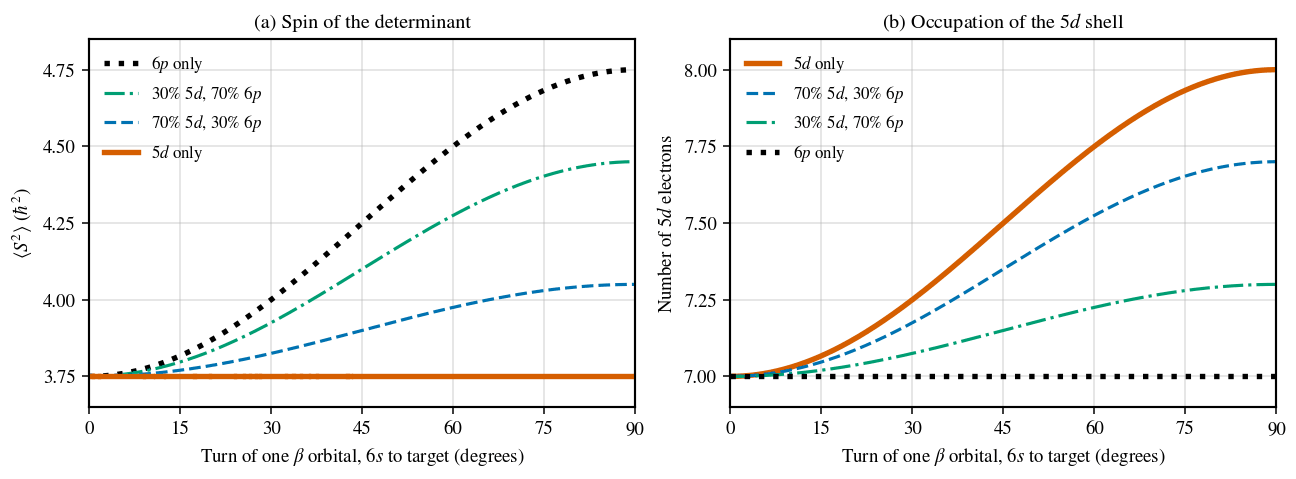

**Ngozi:** These are model determinants for atomic iridium, starting from $5d^76s^2$, with the α orbitals frozen and one β orbital turned out of $6s$. Panel (a) tells us how far it has turned. Orange stays flat, so that electron hasn't moved.

**Tomasz:** It has moved. Follow orange across panel (b) to 90° and count the $5d$ electrons gained.

**Ngozi:** A whole one, with no trace in the spin. So what does $\langle S^2\rangle$ register?

**Tomasz:** Only the β density that leaves the space occupied by α electrons. They fill $5d$ and $6s$, but not $6p$. Now take teal at 60° and add its rises in the two panels.

**Ngozi:** About 0.53 and 0.22, so 0.75. Blue swaps the two shares but keeps the sum.

**Tomasz:** And 0.75 is $\sin^2 60^\circ$. For a turn $\theta$ towards a target with $5d$ fraction $w$, the $5d$ count rises by $w\sin^2\theta$ and $\langle S^2\rangle$, in $\hbar^2$, by $(1-w)\sin^2\theta$. Try a case that isn't drawn: $\langle S^2\rangle=4.00$ with 7.25 $5d$ electrons.

**Ngozi:** Both rises are 0.25. Their sum, 0.50, gives 45°; their equality gives a target that is half $5d$, half $6p$. I need both panels: spin alone would also fit pure $6p$ at the angle where black crosses 4.00.